\section{Missed events in telegraph-noise dwell times}

\subsection{Premises and the apparent mean}

One defect switches the output of a pixel transistor in an image sensor between a high and a low level. Sojourns are independent and exponentially distributed, with true means $\tau_H$ and $\tau_L$. Sampling at the frame rate is modelled by an effective dead time $t_d$: a sojourn shorter than $t_d$ is ignored, in either level, and a longer one is resolved. An apparent high dwell runs from the start of a resolved high sojourn that follows an apparent low dwell to the start of the next resolved low sojourn. Its mean is $T_H$; the mean apparent low dwell is $T_L$.

The first high sojourn is known to exceed $t_d$, so its mean is $\tau_H+t_d$. Each following low sojourn is resolved with probability $p=e^{-t_d/\tau_L}$. The mean number of ignored low sojourns before a resolved one is therefore $(1-p)/p=e^{t_d/\tau_L}-1$. Each ignored low sojourn has the mean length
\begin{equation}
m=\tau_L-\frac{t_d}{e^{t_d/\tau_L}-1}
\end{equation}
and is followed by a high sojourn of any length, with mean $\tau_H$. Adding the parts gives
\begin{equation}
T_H=\tau_H+t_d+\left(e^{t_d/\tau_L}-1\right)(\tau_H+m)
=(\tau_H+\tau_L)\,e^{t_d/\tau_L}-\tau_L .
\end{equation}
Exchanging $H$ and $L$ gives $T_L$.

\subsection{Dimensional analysis}

All four quantities are times, so two ratios suffice. With $r=\tau_H/\tau_L$ and $x=t_d/\tau_L$,
\begin{equation}
\frac{T_H}{\tau_L}=(1+r)\,e^{x}-1 .
\end{equation}
Multiplying $\tau_H$, $\tau_L$ and $t_d$ by one factor multiplies $T_H$ by the same factor. The exponent contains the mean of the \emph{opposite} level: high dwells are lengthened by missed low sojourns.

\subsection{Varying the dead time}

For $t_d\ll\tau_L$, expansion of the exponential gives
\begin{equation}
\frac{T_H}{\tau_H}=1+s\,t_d+\frac{s\,t_d^2}{2\tau_L}+\dots,\qquad
s=\frac1{\tau_H}+\frac1{\tau_L}.
\end{equation}
The linear term is symmetric in the two levels. It cancels from the ratio of apparent dwells when $t_d$ is short against both means:
\begin{equation}
\frac{T_H/T_L}{\tau_H/\tau_L}=1+\frac{s\,t_d^2}{2}\left(\frac1{\tau_L}-\frac1{\tau_H}\right)+\dots
\end{equation}
At this order the level with the longer true mean gains.

For $t_d\gg\tau_L$ the growth is exponential:
\begin{equation}
T_H=(\tau_H+\tau_L)e^{t_d/\tau_L}\left[1-\frac{\tau_L}{\tau_H+\tau_L}e^{-t_d/\tau_L}\right].
\end{equation}

Two crossovers follow. The apparent mean is twice the true one at
\begin{equation}
t_2=\tau_L\ln\frac{2\tau_H+\tau_L}{\tau_H+\tau_L}.
\end{equation}
The bias $T_H-\tau_H=(\tau_H+\tau_L)(e^x-1)$ is twice its linear term where $e^x=1+2x$, that is, at $x=1.26$, whatever the value of $r$.

\subsection{Varying the high mean}

Factoring out the exponential gives
\begin{equation}
T_H=e^{t_d/\tau_L}(\tau_H+\tau_c),\qquad
\tau_c=\tau_L\left(1-e^{-t_d/\tau_L}\right).
\end{equation}
The crossover lies at $\tau_H=\tau_c$. For $\tau_H\gg\tau_c$, $T_H$ is proportional to $\tau_H$, with relative correction $\tau_c/\tau_H$. For $\tau_H\ll\tau_c$ it approaches the floor $\tau_L(e^{t_d/\tau_L}-1)$, with relative correction $\tau_H/\tau_c$.

\subsection{Varying the low mean}

For $\tau_L\gg t_d$ at fixed $\tau_H$ and $t_d$,
\begin{equation}
T_H=\tau_H+t_d+\frac{t_d}{\tau_L}\left(\tau_H+\frac{t_d}{2}\right)+\dots
\end{equation}
The limit is $\tau_H+t_d$, not $\tau_H$, because the first high sojourn must itself be resolved.

For $\tau_L\ll t_d$,
\begin{equation}
T_H=\tau_He^{t_d/\tau_L}\left[1+\frac{\tau_L}{\tau_H}+\dots\right],
\end{equation}
where the omitted term is $-(\tau_L/\tau_H)e^{-t_d/\tau_L}$. The leading forms $\tau_H+t_d$ and $\tau_He^{t_d/\tau_L}$ meet at
\begin{equation}
\tau_{L,c}=\frac{t_d}{\ln(1+t_d/\tau_H)} .
\end{equation}

\subsection{Numbers for the image sensor}

The dead time is $t_d=10$ ms. The model defect has assumed means $\tau_H=40$ ms and $\tau_L=15$ ms. Then $T_H=92.1$ ms and $T_L=30.6$ ms. The ratio of the means rises from 2.67 to 3.01. The expansion of $T_H$ through its linear term in $t_d$ gives 76.7 ms.

The crossovers for these parameters are:
\begin{itemize}
\item in dead time, $t_2=8.20$ ms for doubling of the mean and 18.8 ms for a bias twice its linear term; the sensor lies between them;
\item in high mean, $\tau_c=7.30$ ms; the defect lies on the proportional side;
\item in low mean, $\tau_{L,c}=44.8$ ms; the defect lies on the exponential side.
\end{itemize}

The table keeps $t_d$ and $\tau_H$ and varies the assumed $\tau_L$. The two limiting forms include their leading corrections.

\begin{center}
\begin{tabular}{cccc}
\hline
$\tau_L$ (ms) & $T_H$ (ms) & short-$\tau_L$ form (ms) & long-$\tau_L$ form (ms)\\
\hline
5 & 328 & 333 & 140\\
15 & 92.1 & 107 & 80\\
500 & 50.9 & 551 & 50.9\\
\hline
\end{tabular}
\end{center}

The short-$\tau_L$ form exceeds $T_H$ by exactly $\tau_L$. The long-$\tau_L$ form lies below $T_H$, because every omitted term of its series is positive. The two forms therefore bracket the apparent mean in each row.

Where does the apparent high mean change from exponential dependence on $\tau_L$ to its constant limit? The plot shows $T_H$ against $\tau_L$ at fixed $t_d=10$ ms and $\tau_H=40$ ms, together with the leading forms $\tau_He^{t_d/\tau_L}$ and $\tau_H+t_d$, here without their corrections. These forms cross at $\tau_{L,c}=44.8$ ms, where $T_H$ lies visibly above both; it bends gradually from the steep branch on the left to the plateau on the right.

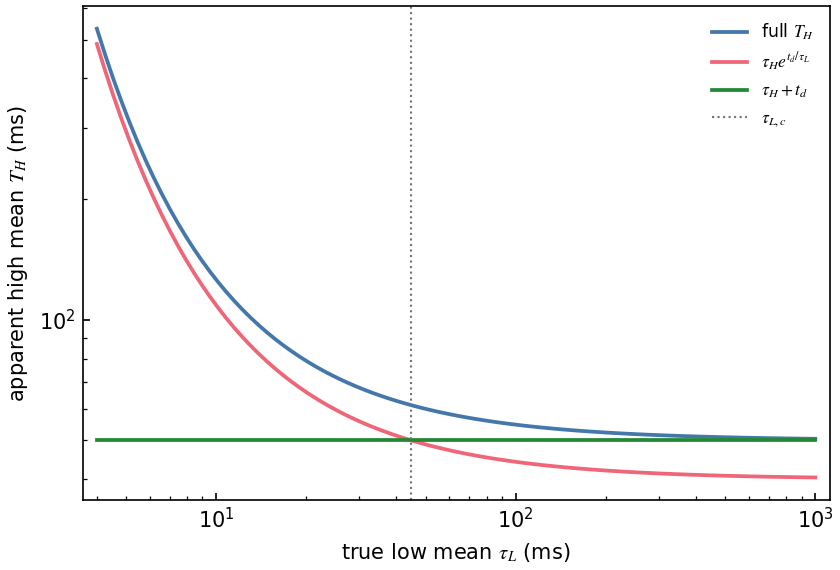

